# Where the electrons of a graded nitride layer come from

## A wrong attempt

**Student:** My calculation of the electron density in a graded layer is marked **wrong**, but I claim that each line follows from the one before.

**Lecturer:** One line does not follow, and the answer is wrong. State the premises first.

**Student:** The crystal is Ga-polar, with $z$ along the $+c$ axis, pointing out of the top face. A GaN buffer lies below $z=0$. Between $z=0$ and $z=L$, with $L$ = 100 nm, lies Al$_x$Ga$_{1-x}$N with $x=x_Lz/L$ and $x_L$ = 0.3. Above it is vacuum. The layers are laterally infinite. The crystal is undoped, isolated and neutral, with no contacts and no surface states in the gap. I want the equilibrium number of electrons per unit area, $n_s$.

The built-in polarisation, spontaneous plus piezoelectric, has the $z$ component $P(z)=P(0)-b\,x(z)$, with an assumed slope $b$ = 0.09 C/m². The uniform part $P(0)$ leaves opposite charges on the two outer faces. I assume that these are cancelled by fixed charges which exchange no electrons with the crystal, and that the buffer is free of field.

For the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ I take the compiled static value of GaN along the $c$ axis, $\varepsilon_r$ = 10.4 (Ioffe Institute), and assume it throughout the grade. The elementary charge is $q>0$, and $n$ and $p$ are the electron and hole densities.

**Lecturer:** Since $b$ is assumed, our numbers will belong to this model and not to the real alloy. Now give the attempt.

**Student:** It has four lines.

> **Wrong attempt**
>
> **Line 1.** The bound charge density in the grade is $\rho_b=-dP/dz=\sigma/L$, where $\sigma=P(0)-P(L)=bx_L$ = 0.0270 C/m².
>
> **Line 2.** This is a uniform density of positive elementary charges, $N_{\rm pol}=\sigma/(qL)$ = 1.69 × 10¹⁸ cm⁻³.
>
> **Line 3.** Ionised donors of that density would carry the same charge. The grade therefore supplies one electron for each bound charge: $n=N_{\rm pol}$ throughout $0<z<L$, with no holes.
>
> **Line 4 (wrong answer).** $n_s=N_{\rm pol}L=\sigma/q$ = 1.69 × 10¹³ cm⁻².

## The symptom

**Lecturer:** Add up all the charge in your crystal.

**Student:** It is zero, because the electrons cancel the bound charge at every point of the grade.

**Lecturer:** You have left out the top face. The uncompensated part of the polarisation, $P(z)-P(0)$, reaches $-\sigma$ just below that face and is absent in the vacuum. The rule $\rho_b=-dP/dz$, applied to this step, gives a sheet of bound charge $P(L)-P(0)=-\sigma$. For any profile $P(z)$, the volume charge and this sheet add to

$$
\int_0^L\left(-\frac{dP}{dz}\right)dz+\big[P(L)-P(0)\big]=0. \tag{1}
$$

The bound charge was neutral before you added anything. With your electrons, the crystal carries a net charge $-\sigma$ per unit area.

**Student:** Could that sit at the surface without further effect?

**Lecturer:** Gauss's law forbids it. Write $F$ for the $z$ component of the electric field. With no field in the buffer, your charges give

$$
F_{\rm vac}=\frac{\sigma-\sigma-qn_s}{\varepsilon_0}=-\frac{\sigma}{\varepsilon_0}
$$

at every height above the crystal, a magnitude of 30.5 MV/cm. A neutral crystal gives zero there. You began with an isolated neutral body and ended with a charged one, so the attempt violates charge conservation.

## The faulty line

**Student:** But Poisson's equation cannot tell a bound charge from an ionised donor. Why should one produce electrons and the other not?

**Lecturer:** Inside the grade the two enter the equation alike, but their partners differ. A donor enters the crystal neutral and splits into a fixed positive charge and an electron. The partner of the positive bound charge is the sheet $-\sigma$, which is bound too. Line 3 is the faulty one: it borrows the donor's electron along with the donor's charge.

Lines 1 and 2 stand. For a linear profile of either sign they read

$$
\rho_b=-\frac{P(L)-P(0)}{L},\qquad N_{\rm pol}=\frac{|P(L)-P(0)|}{qL}. \tag{2}
$$

For a nonlinear profile, the first expression is the mean of $\rho_b$ over the layer. The sign of $\rho_b$ decides which carrier can neutralise it: electrons for $\rho_b>0$, as here, and holes for $\rho_b<0$. Inverting the polarity of the crystal reverses $P$ and hence that sign.

**Student:** What replaces line 3?

**Lecturer:** A count of electrons. Each electron in the conduction band has left either the valence band or some other reservoir. With $p_s$ holes per unit area,

$$
n_s=p_s+N_{\rm sup}, \tag{3}
$$

where $N_{\rm sup}$ is the net number of electrons per unit area handed over by dopants, surface states or contacts. Your premises set $N_{\rm sup}=0$, and your answer has $n_s>0$ with $p_s=0$, which contradicts (3).

## The mended derivation

**Student:** Then the answer is zero. With no supplier there are no electrons.

**Lecturer:** Equation (3) allows that, but it also allows $n_s=p_s>0$. To decide, we need the band edges $E_c$ and $E_v$.

Take the compiled gap of GaN, 3.44 eV (listed by Wing, 2021). Assume that the gap grows linearly across the grade by 0.7 eV, to $E_{gL}$ = 4.14 eV at the top. Assume that $\Delta E_c$ = 0.5 eV of this growth lies in the conduction edge, also linearly. An electron has the electrostatic energy $-qV$ in a potential $V$, and $F=-dV/dz$. Inside the grade, therefore,

$$
\frac{dE_c}{dz}=\frac{\Delta E_c}{L}+qF,\qquad \varepsilon\frac{dF}{dz}=q\,(N_{\rm pol}-n+p). \tag{4}
$$

We also adopt a sharp-edge model, in which the thermal, kinetic and confinement energies of the carriers are set to zero. There is one Fermi level $E_F$, and $E_v\le E_F\le E_c$ everywhere. Electrons can sit where $E_c=E_F$, and holes where $E_v=E_F$.

Now try your empty crystal in (4).

**Student:** With $n=p=0$ and $F(0)=0$, the field is $F=qN_{\rm pol}z/\varepsilon$. A second integration gives

$$
E_c(L)-E_c(0)=\Delta E_c+\frac{q^2N_{\rm pol}L^2}{2\varepsilon}=\Delta E_c+\frac{q\sigma L}{2\varepsilon}, \tag{5}
$$

which is 15.2 eV.

**Lecturer:** Subtract the gap at the top. The valence edge at the surface then lies 11.0 eV above the conduction edge of the buffer. No Fermi level fits between them, so the empty state is not the equilibrium. Electrons lower their energy by leaving the valence band at the top for the conduction band below.

The empty state survives if the rise (5) is less than $E_{gL}$. At fixed $\sigma$ this means

$$
L<L_c=\frac{2\varepsilon\,(E_{gL}-\Delta E_c)}{q\sigma}, \tag{6}
$$

and $L_c$ = 24.8 nm. Our grade is thicker, so it holds carriers, and the valence band is their supplier.

**Student:** Then I get my electrons after all. Why should they not fill the grade?

**Lecturer:** Because the holes need $E_v=E_F$ somewhere, and there $E_c$ is a whole gap above $E_F$. The conduction edge has to climb that distance through a region empty of electrons.

Let electrons occupy $0<z<L-d$, and let the top layer, of thickness $d$, be depleted. In the occupied slab $E_c=E_F$ is flat, so (4) gives

$$
F=-\frac{\Delta E_c}{qL},\qquad n=N_{\rm pol}.
$$

The field is zero in the buffer, so it jumps at $z=0$. By Gauss's law the jump requires a sheet of electrons there, of density

$$
n_0=\frac{\varepsilon\,\Delta E_c}{q^2L}, \tag{7}
$$

which is 2.87 × 10¹¹ cm⁻².

In the depleted layer, (4) gives $d^2E_c/dz^2=q^2N_{\rm pol}/\varepsilon$. The edge leaves $E_F$ with zero slope, since a sheet of electrons at $z=L-d$ would bend it below $E_F$. Hence

$$
E_c(z)-E_F=\frac{q^2N_{\rm pol}}{2\varepsilon}\,(z-L+d)^2 .
$$

Define the surface barrier $\Phi=E_c(L)-E_F$. Setting $z=L$ gives $d$, and adding the slab to the sheet gives $n_s$:

$$
\boxed{\,d=\sqrt{\frac{2\varepsilon\Phi}{q^2N_{\rm pol}}},\qquad n_s=N_{\rm pol}\,(L-d)+n_0\,} \tag{8}
$$

This holds for the linear grade with uniform permittivity and a field-free buffer, in the sharp-edge model, provided $d<L$.

**Student:** You have traded my unknown for another one. What fixes $\Phi$?

**Lecturer:** The supplier does. In the slab, $E_v$ lies a full gap below $E_F$. In the depleted layer $E_v(z)$ is convex, being a parabola minus a linear gap, so the one place where it can touch $E_F$ is the surface. Equation (3) demands holes, so it does touch there, and $\Phi=E_{gL}$.

Equation (8) then gives $d$ = 53.1 nm, which is less than $L$ as required, and

$n_s=p_s$ = 8.18 × 10¹² cm⁻².

**Student:** Your solution has to pass the test that mine failed. Does the field vanish in the vacuum?

**Lecturer:** Integrate (4) across the depleted layer. Just below the surface,

$$
\varepsilon F(L)=qN_{\rm pol}d-qn_0 .
$$

Now cross the bound sheet $-\sigma=-qN_{\rm pol}L$ and the hole sheet $qp_s$:

$$
\varepsilon_0F_{\rm vac}=qN_{\rm pol}d-qn_0-qN_{\rm pol}L+qp_s=q\,(p_s-n_s)=0. \tag{9}
$$

The crystal is neutral.

**Student:** Suppose I want electrons without holes.

**Lecturer:** Then (3) tells you to add a supplier. Put donor states on the top face, neutral when filled, with an assumed density of 2 × 10¹³ cm⁻² and an assumed level 1.5 eV below the conduction edge. If they are partly ionised, the sharp-edge model places $E_F$ at their level, so $\Phi$ = 1.5 eV.

Equation (8) now gives $d$ = 32.0 nm and $n_s$ = 1.17 × 10¹³ cm⁻². Since $\Phi<E_{gL}$, there are no holes, and $N_{\rm sup}=n_s$. The ionised fraction of the donors is 0.59, so they are indeed partly ionised. Their positive charge takes the place of the holes in (9).

## The size of the error

**Student:** So how far off was line 4?

**Lecturer:** It exceeds the result (8) by $N_{\rm pol}d-n_0$. For our model grade the comparison is as follows.

| Case | Supplier | $d$ (nm) | $n_s$ (cm⁻²) | $p_s$ (cm⁻²) | Line 4 divided by $n_s$ |
|---|---|---|---|---|---|
| Wrong attempt | none | 0 | 1.69 × 10¹³ | 0 | 1 |
| Crystal as stated | valence band | 53.1 | 8.18 × 10¹² | 8.18 × 10¹² | 2.06 |
| With surface donors | surface states | 32.0 | 1.17 × 10¹³ | 0 | 1.43 |

For the crystal you described, you overcounted the electrons by 8.67 × 10¹² cm⁻², a factor of 2.06, and you missed a hole sheet as dense as the whole electron population. With the surface donors, line 4 is still too large by a factor of 1.43. The bound charge is the same in both cases, so it cannot by itself determine $n_s$.

**Student:** Yet you found $n=N_{\rm pol}$ inside the slab, as I did. Is there no limit in which my number is right?

**Lecturer:** Divide (8) by your answer and use $N_{\rm pol}=\sigma/(qL)$:

$$
\frac{n_s}{\sigma/q}=1-\sqrt{\frac{2\varepsilon\Phi}{q\sigma L}}+\frac{\varepsilon\,\Delta E_c}{q\sigma L}. \tag{10}
$$

At fixed $\sigma$ and $\Phi$, the ratio tends to 1 as $L\to\infty$. Your number is thus the limit of a thick grade, and even there (3) requires an equal number of holes or of electrons handed over by a supplier.

Compare your line 4 with the result (8) as the thickness varies at fixed $\sigma$ = 0.0270 C/m², for the crystal as stated ($\Phi$ = 4.14 eV) and with surface donors ($\Phi$ = 1.5 eV), over a range in which $d<L$. Your answer is the horizontal line, and both curves approach it slowly from below, the one with the lower barrier lying closer. At our $L$ = 100 nm both still fall well short of it, and the shortfall grows as the grade gets thinner.

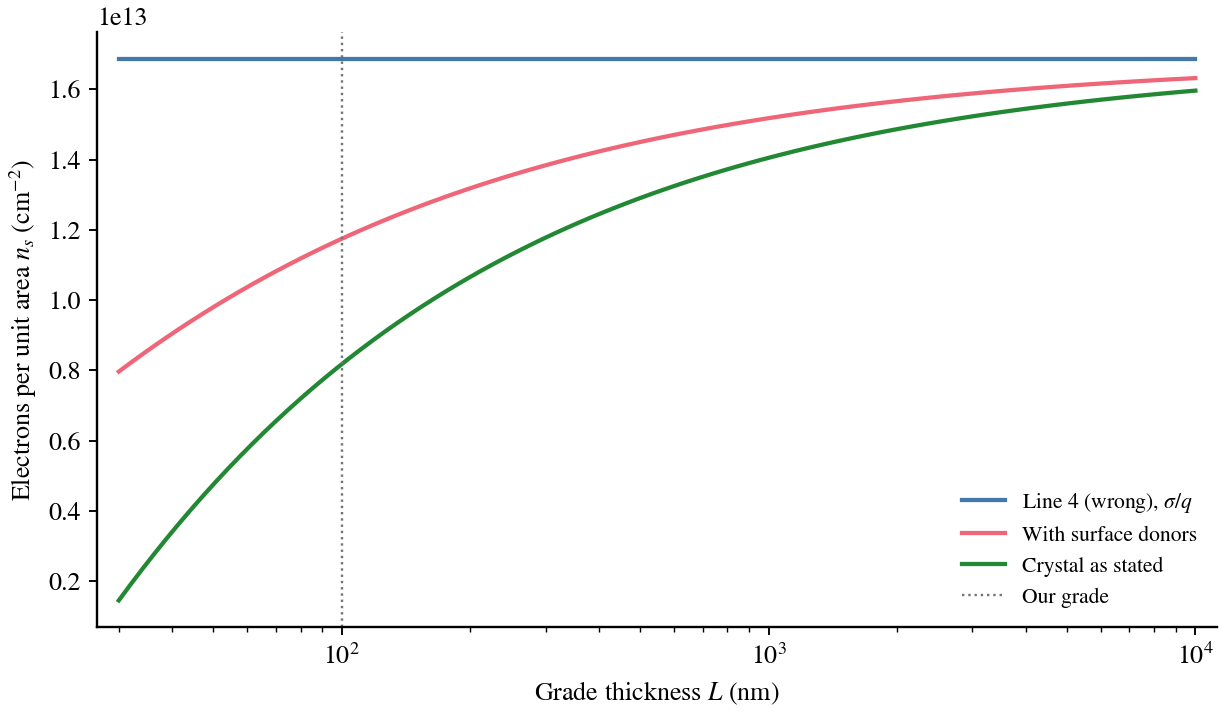

Now go the other way, and compress the same composition change into 20 nm, with no surface donors. The density $N_{\rm pol}$ rises to 8.43 × 10¹⁸ cm⁻³, and line 4 still predicts 1.69 × 10¹³ electrons per cm². But this thickness is below the $L_c$ of (6), so the model crystal holds no carriers at all.